# Choosing a shortcut for particle flow

Two coupled fermion levels start in thermal equilibrium. At $t=0$ the energy of level 1 and the hopping $V$ suddenly change, while level 2 keeps its energy, and particles flow into or out of level 1 at the rate $dn_1/dt$. Two exact formulas give this rate, one built on $G_{11}Vg_2$ and one on $g_1VG_{22}$, where $G$ describes the coupled levels and $g$ an isolated one. Shortcuts A and B each drop the imaginary-time integral, which carries the initial correlations. The map compares their errors with the exact rate; $J$ is the initial hopping strength and $\hbar=1$.

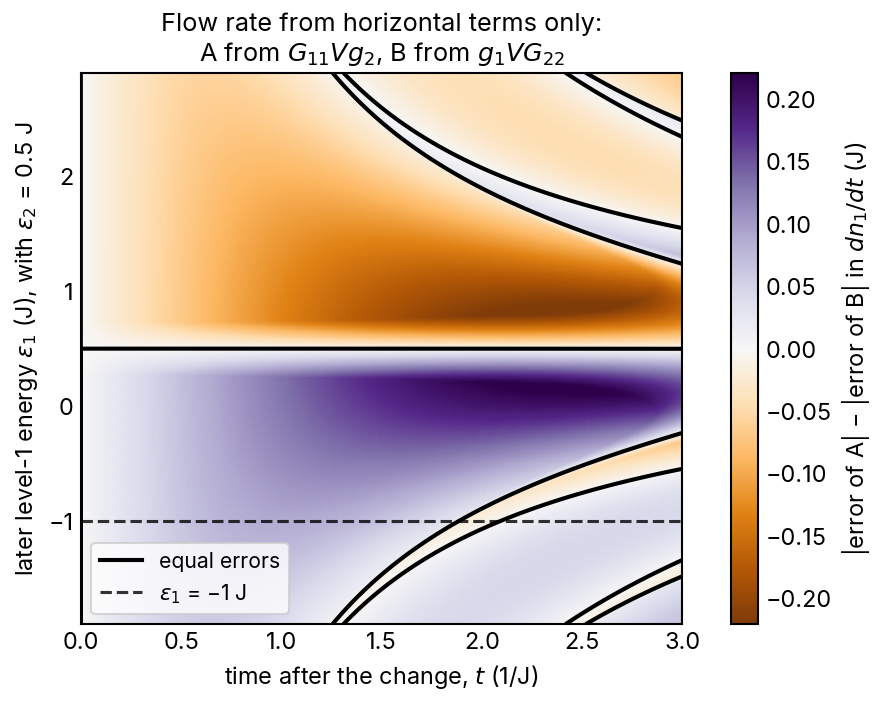

## Exercise

Level 1 is moved to $\epsilon_1=-1\,J$. You may use A, B, or their average, $(A+B)/2$.

1. At $t=1.0/J$ and at $t=2.0/J$, the errors of A and B have the same sign. Which of the three options is best at each time?
2. At what time, with $0<t<3/J$, is the average exact? Along the dashed line, the *signed* errors of A and B are identical only where $\cos(0.75\,Jt)=0$.

## Solution

**1.** When two errors share a sign, their average lies between them, so it can't beat the better shortcut. The colour on the dashed line therefore decides. At $t=1.0/J$ it is purple: A has the larger error, and B is best. At $t=2.0/J$ the line is inside the narrow orange strip, where A is best.

**2.** The average is exact when the errors are equal in size and opposite in sign. Equal size means a black curve, and the dashed line meets two, one at each edge of the orange strip.

The cosine vanishes at

$$t=\frac{\pi/2}{0.75\,J}\approx\frac{2.09}{J},$$

which is the right-hand crossing. There the signed errors are identical, and averaging gains nothing. At the left-hand crossing, $t\approx1.9/J$, they must be opposite, so they cancel and the average gives the exact rate.

Both crossings look alike on the map, because it compares only the sizes of the errors. Their signs decide whether two imperfect results can repair each other.